When a Landau model is fitted to a tilted perovskite, some coefficients can be found from the tilt amplitudes and others cannot. The coupling $d$, the cost of having two kinds of octahedral tilt about the same axis, can escape such a fit entirely.

Take the $Pnma$ pattern: out-of-phase tilts $R$, equal about two cubic axes, and an in-phase tilt $M$ about the third. To find the amplitudes, set both derivatives of the fourth-order energy $F$ to zero. In the squares $X$ and $Y$ these conditions are straight lines, and their crossing is the candidate state. The coefficients here are dimensionless and describe no particular material.

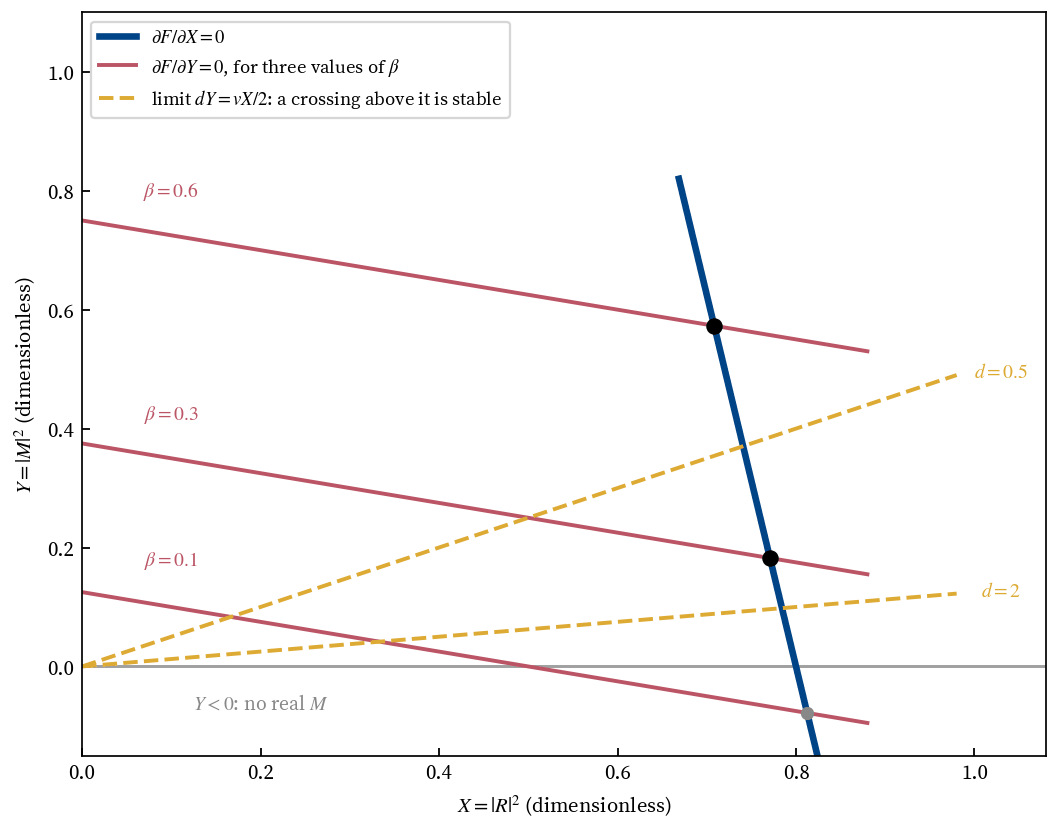

The setting $\beta$, which drives the in-phase tilt, shifts the red line without turning it, so the crossing slides along the blue one. The red line obeys $0.2X+0.8Y=\beta$. Read $X$ where the blue line meets $Y=0$ and multiply by 0.2: $\beta$ must exceed 0.16 for this state to exist.

The setting $d$ moves neither solid line, because $R$ and $M$ share no axis in this state. It turns only the dashed line, which tests whether an out-of-phase tilt about the third axis would grow. The anisotropy $v=0.5$ favours that growth, while $d$ opposes it through $M$.

Now follow the middle crossing. It lies between the two dashed lines, so the same amplitudes belong to a stable state for one value of $d$ and an unstable one for the other. Divide its $X$ by its $Y$ and multiply by $v/2$: the change comes at $d\approx1.1$.

Observing this state would therefore give a lower bound on $d$, however precisely the amplitudes were measured. To fix its value, one needs data that respond to the missing tilt, such as the energies of structures in which $R$ and $M$ share an axis.